Dear colleague,

Suppose that the electronegativity of each atom in a neutral group falls exponentially with the number of electrons the atom gains, with one decay constant for all atoms. Then the atoms share their electrons so as to reach a common electronegativity, and this common value is the geometric mean of the starting values. That is Sanderson's rule. I shall derive it for you twice, first by minimising an energy and then by following the flow of electrons along bonds. After that I work both routes through for a model SiO₂ unit and set out what each assumes.

The model and the claim

Take n atoms, at least two, labelled i = 1, …, n. Let ΔNᵢ be the number of electrons that atom i has gained relative to the neutral atom. It may take any real value, and the charge of the atom is −eΔNᵢ, with e the positive elementary charge. The electronegativity χᵢ has the unit of energy and obeys

χᵢ = χᵢ⁰ exp(−γΔNᵢ).   (1)

Here χᵢ⁰ > 0 is the value for the neutral atom, and the pure number γ > 0 is the same for every atom. The group is neutral and exchanges no electrons with its surroundings, so that

Σᵢ ΔNᵢ = 0.   (2)

The claim is that in the final state every χᵢ equals

χ_mol = (χ₁⁰ χ₂⁰ … χₙ⁰)^(1/n),   (3)

and that the electron transfers are

ΔNᵢ = (1/γ) ln(χᵢ⁰/χ_mol).   (4)

The product runs over atoms, so an element enters as often as it occurs. By (4), an atom that starts above the mean gains electrons and one that starts below it loses them. Neither derivation takes equalisation as a premise; each has to produce it.

First route: the minimum of the energy

Give each atom an energy Eᵢ that depends on its own ΔNᵢ, and define the electronegativity as the energy released per added electron, χᵢ = −dEᵢ/dΔNᵢ. Integrating (1), with the neutral atom as the zero of energy, gives

Eᵢ = (χᵢ⁰/γ)[exp(−γΔNᵢ) − 1].   (5)

Take the energy of the group to be the sum E = Σᵢ Eᵢ, and take its state to be the one of lowest E among those that satisfy (2).

Introduce a Lagrange multiplier λ and make E + λ Σᵢ ΔNᵢ stationary. The derivative with respect to ΔNᵢ is −χᵢ + λ, so that

χᵢ⁰ exp(−γΔNᵢ) = λ for every i.   (6)

The electronegativities are therefore equal, and the multiplier is their common value. It is positive, because the left side is, and we may take logarithms: γΔNᵢ = ln χᵢ⁰ − ln λ. Now sum over the atoms. Since γ is common to all of them, the left side is γ times the sum in (2) and vanishes, which leaves

n ln λ = Σᵢ ln χᵢ⁰.

Hence λ is the geometric mean (3), and putting it back into (6) gives (4).

We still have to show that this stationary point is the lowest state. Call its energy E*, and write any other allowed state as the transfers (4) plus displacements δᵢ, with Σᵢ δᵢ = 0. In that state χᵢ = χ_mol exp(−γδᵢ), and (5) gives

E − E* = (χ_mol/γ) Σᵢ [exp(−γδᵢ) − 1].

Adding γδᵢ inside each bracket does not change the sum, because the displacements add to zero. Thus

E − E* = (χ_mol/γ) Σᵢ [exp(−γδᵢ) − 1 + γδᵢ].   (7)

The function exp(−s) − 1 + s has zero value and zero slope at s = 0, and its second derivative exp(−s) is positive everywhere. It is therefore positive for every s ≠ 0. Each term in (7) is positive unless its δᵢ vanishes, so (4) is the unique global minimum, for displacements of any size.

The depth of the minimum follows from (5), which can be written Eᵢ = (χᵢ − χᵢ⁰)/γ. With χ_ar the arithmetic mean of the χᵢ⁰,

E* = −(n/γ)(χ_ar − χ_mol).   (8)

The state of neutral atoms is allowed and has E = 0. By (7), then, E* is negative unless that state is itself the minimum, which happens when all χᵢ⁰ are equal. The energy released by charge transfer is proportional to the gap between the arithmetic and geometric means.

The energy function also gives γ a meaning. Evaluate (5) at ΔNᵢ = −1 and +1. The ionisation energy Iᵢ = Eᵢ(−1) − Eᵢ(0) and the electron affinity Aᵢ = Eᵢ(0) − Eᵢ(+1) of the model atom are

Iᵢ = (χᵢ⁰/γ)[exp(γ) − 1],   Aᵢ = (χᵢ⁰/γ)[1 − exp(−γ)].   (9)

The first bracket is exp(γ) times the second, so

γ = ln(Iᵢ/Aᵢ),   χᵢ⁰ = γIᵢ/[exp(γ) − 1].   (10)

A common positive γ thus means that all atoms have positive electron affinities and the same ratio Iᵢ/Aᵢ, greater than 1.

You should distinguish χᵢ⁰, which is a slope at the neutral atom, from Mulliken's finite difference (Iᵢ + Aᵢ)/2. By (9) the latter equals χᵢ⁰ sinh(γ)/γ. The factor is common to all atoms, so inserting Mulliken values in (3) multiplies χ_mol by that factor and leaves the transfers (4) unchanged.

Second route: the flow of electrons along bonds

Now set the energy aside and keep the law (1). Join the atoms by bonds in such a way that every atom can be reached from every other along a chain of bonds. Suppose that electrons cross each bond toward the more electronegative atom, at a rate proportional to the difference in electronegativity:

dΔNᵢ/dt = Σⱼ Gᵢⱼ(χᵢ − χⱼ).   (11)

The coefficients Gᵢⱼ = Gⱼᵢ are constants with the unit 1/(energy × time), positive for bonded pairs and zero for the others. At t = 0 all atoms are neutral. I shall first find a quantity that this motion conserves, and then prove that the motion comes to rest.

Sum (11) over i. Each bond appears twice, with opposite signs, so the total number of electrons is constant and (2) holds at all times. Next take the logarithm of (1) and differentiate:

d(ln χᵢ)/dt = −γ Σⱼ Gᵢⱼ(χᵢ − χⱼ).   (12)

The same cancellation shows that Σᵢ ln χᵢ is constant. In other words, an electron transfer that divides the electronegativity of the receiving atom by some factor multiplies that of the donor by the same factor, and

χ₁(t) χ₂(t) … χₙ(t) = χ₁⁰ χ₂⁰ … χₙ⁰   (13)

throughout the motion.

Call the positive nth root of this conserved product χ_g. Measure the distance of each atom from it by uᵢ = ln(χᵢ/χ_g), so that Σᵢ uᵢ = 0 by (13), and measure the spread of the whole group by

V = (1/2) Σᵢ uᵢ².

Since χ_g is constant, duᵢ/dt is the right side of (12). Multiply it by uᵢ, sum over i, and collect the two terms that belong to each bond:

dV/dt = −γ Σ_bonds Gᵢⱼ(uᵢ − uⱼ)(χᵢ − χⱼ),   (14)

where each bond is counted once. Because χᵢ = χ_g exp(uᵢ) increases with uᵢ, the two differences in each term have the same sign, and V cannot grow.

To show that V tends to zero we need two bounds. First, V(t) ≤ V(0) confines every uᵢ to |uᵢ| ≤ u_max, where u_max = √(Σᵢ uᵢ(0)²). The solution therefore exists for all later times, and no electronegativity falls below

χ_low = χ_g exp(−u_max).

By the mean value theorem, χᵢ − χⱼ equals uᵢ − uⱼ times a number that lies between χᵢ and χⱼ. Consequently

(uᵢ − uⱼ)(χᵢ − χⱼ) ≥ χ_low (uᵢ − uⱼ)².

Second, consider the sum Σ_bonds Gᵢⱼ(uᵢ − uⱼ)² on the set of all u with Σᵢ uᵢ = 0 and Σᵢ uᵢ² = 1. The set is closed and bounded, so the sum takes a least value κ on it. If κ were zero, bonded atoms would have equal uᵢ. As the network is connected, all uᵢ would then be equal, and as they add to zero they would all vanish, contradicting Σᵢ uᵢ² = 1. Hence κ > 0, and by rescaling, for any u whose components add to zero,

Σ_bonds Gᵢⱼ(uᵢ − uⱼ)² ≥ κ Σᵢ uᵢ² = 2κV.   (15)

Putting both bounds into (14) gives dV/dt ≤ −2γκχ_low V. This says that V exp(2γκχ_low t) cannot increase, so

V(t) ≤ V(0) exp(−2γκχ_low t).   (16)

Every uᵢ therefore tends to zero, and every χᵢ tends to χ_g. By (13) this limit is the geometric mean (3), and solving (1) for ΔNᵢ at the limit gives (4). The coefficients Gᵢⱼ and the pattern of bonds enter the approach to the final state but drop out of the state itself.

Both routes for a model SiO₂ unit

Take one silicon atom and two oxygen atoms. By (4) the two oxygens gain the same number of electrons, which I call x*, and by (2) silicon loses 2x*. Equations (3) and (4) become

χ_mol = [χ_Si⁰ (χ_O⁰)²]^(1/3),   x* = ln(χ_O⁰/χ_Si⁰)/(3γ).   (17)

For the numbers I assume γ = 2.2 and ionisation energies of 8 eV for the model silicon atom and 14 eV for the model oxygen atom. These are round parameters, and all the values below belong to the model, not to real silica. Equation (10) gives I/A = 9.03 for both atoms, with χ_Si⁰ = 2.19 eV and χ_O⁰ = 3.84 eV.

From (17), χ_mol = 3.18 eV and x* = 0.0848. Each oxygen carries the charge −0.0848 e and the silicon +0.170 e. The arithmetic mean is χ_ar = 3.29 eV, so by (8) the transfer releases 0.143 eV per unit. A connected network of many such units has the same χ_mol and the same charges, because (3) depends on composition through the atomic fractions, here 1/3 and 2/3.

To follow the first route directly, let each oxygen gain x electrons and the silicon lose 2x. The energy is

E(x) = (χ_Si⁰/γ)[exp(2γx) − 1] + (2χ_O⁰/γ)[exp(−γx) − 1].   (18)

A numerical search for its minimum, which makes no use of (17), gives x = 0.0848 and E = −0.143 eV, in agreement with (17) and (8).

To follow the second route, join the atoms as O–Si–O with the same coefficient G on both bonds. The two oxygens start alike and obey the same equation, so they remain alike, and (11) reduces to

dx/dt = G[χ_O⁰ exp(−γx) − χ_Si⁰ exp(2γx)].   (19)

Put w = exp[γ(x − x*)]. Then χ_O = χ_mol/w and χ_Si = χ_mol w², whose product χ_Si χ_O² is χ_mol³ for every w, as (13) requires. With the time scale τ = 1/(γGχ_mol), equation (19) becomes

τ dw/dt = 1 − w³.   (20)

The motion starts at w₀ = exp(−γx*) = 0.830 and rises toward w = 1. Separating the variables and using partial fractions gives t/τ = Φ(w) − Φ(w₀), where

Φ(w) = (1/6) ln[(1 + w + w²)/(1 − w)²] + (1/√3) arctan[(2w + 1)/√3].

A fraction 0.99 of the final transfer is complete at t = 1.56 τ. Changing G changes τ and leaves x* where it is.

The conserved product (13) and the energy minimum can be seen together if we plot the electronegativities of the unit against x, with γ = 2.2. As χ_O falls and χ_Si rises, the geometric mean over the three atoms stays at 3.18 eV, so the two curves must meet at that value, and there the flow stops, at x* = 0.0848. The arithmetic mean over the three atoms, which by (5) equals χ_ar + γE/3, has its minimum at the same point, where it touches the geometric mean.

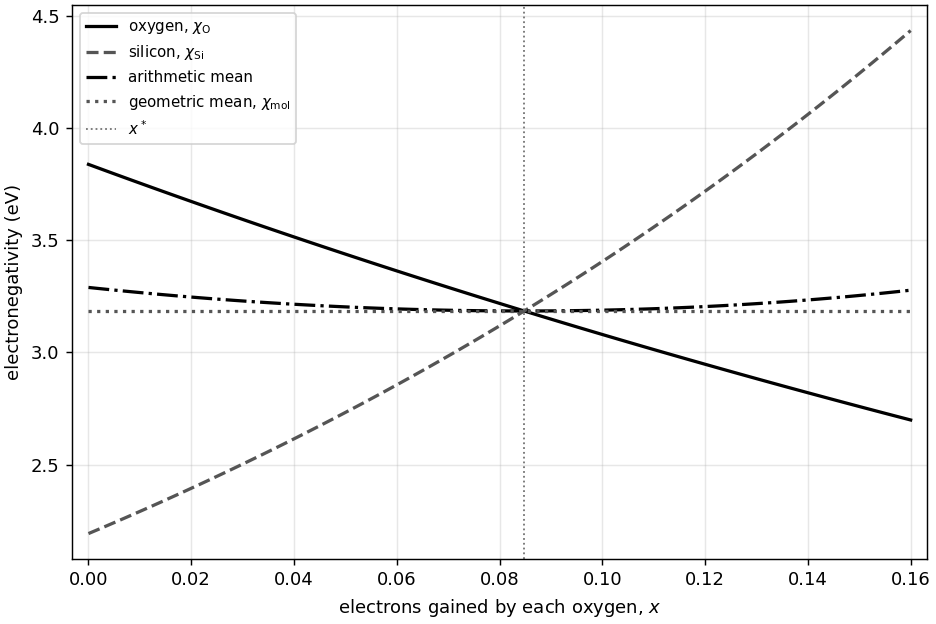

What both routes assume

Both routes need the exponential form of (1). Replace it by its tangent at the neutral atom, χᵢ = χᵢ⁰(1 − γΔNᵢ), which has the same starting value and slope. A common electronegativity λ then requires ΔNᵢ = (1 − λ/χᵢ⁰)/γ, and (2) gives λ = n/Σᵢ(1/χᵢ⁰). This is the harmonic mean, 3.07 eV for our unit.

Both need a common γ. If each atom has its own positive γᵢ, equalisation gives ΔNᵢ = (1/γᵢ) ln(χᵢ⁰/λ), and (2) yields

ln λ = [Σᵢ (ln χᵢ⁰)/γᵢ] / [Σᵢ 1/γᵢ].   (21)

This is a geometric mean with weights proportional to 1/γᵢ. In the second route the conserved quantity becomes Σᵢ (ln χᵢ)/γᵢ, which fixes the same common value. Keeping our χᵢ⁰ and assuming instead γ_Si = 2.0 and γ_O = 2.4, we get λ = 3.11 eV.

Both need neutrality as well as conservation of electrons. If the group holds a fixed excess of N electrons, the right side of (2) is N. The product of the χᵢ is then exp(−γN) times the product of the χᵢ⁰, and the common value is the geometric mean multiplied by exp(−γN/n).

Finally, both take χᵢ to depend on the electron number of atom i and on nothing else, which leaves out the electrostatic interaction between atoms. To see the size of that omission, place point charges +2xe and −xe on a straight O–Si–O unit with bond length d, and write k = e²/(4πε₀d), with ε₀ the vacuum permittivity. The two Si–O pairs contribute −4kx² and the O–O pair kx²/2, for a total

U(x) = −(7/2)kx².

With an assumed d = 0.16 nm, U(x*) = −0.226 eV, which is larger in magnitude than E*. Moreover, E + U has the slope −7kx* at x*, so that point is no longer stationary, and the energy falls if more charge is transferred. If your force field contains this term, you must minimise E + U, and (4) does not give its charges.

What the first route assumes in addition

It assumes that the electronegativity is minus the derivative of an atomic energy, that these energies add, and that the group takes its lowest state with electrons free to pass between any two atoms. In return it gives the released energy (8) and, with (5) applied at one electron lost and one gained, the identification γ = ln(I/A). It contains neither time nor geometry. It therefore assigns the charges (4) to our three atoms however far apart they are.

What the second route assumes in addition

It assumes the rate law (11), with symmetric, non-negative, constant coefficients on a connected network. Symmetry conserves the electrons and hence the product (13); the sign of the coefficients makes V decrease; connectedness makes κ positive. It needs no energy function, and so it leaves γ as a parameter of (1) with no link to I and A. In return it proves that the final state is reached, within the bound (16).

Connectedness is where the two routes can part. Remove one Si–O bond from our unit before the flow starts. The second route then applies to each fragment separately: the lone oxygen stays neutral at χ_O⁰, and the remaining pair settles at √(χ_Si⁰χ_O⁰) = 2.90 eV. The first route still gives 3.18 eV for all three atoms.

When the premises of both routes hold together, χᵢ = −dEᵢ/dΔNᵢ and (11) combine to give

dE/dt = −Σᵢ χᵢ dΔNᵢ/dt = −Σ_bonds Gᵢⱼ(χᵢ − χⱼ)².

On a connected network the flow of the second route thus lowers the energy of the first for as long as any two electronegativities differ, and its limit is the unique minimum (4), at which every atom has the geometric mean (3).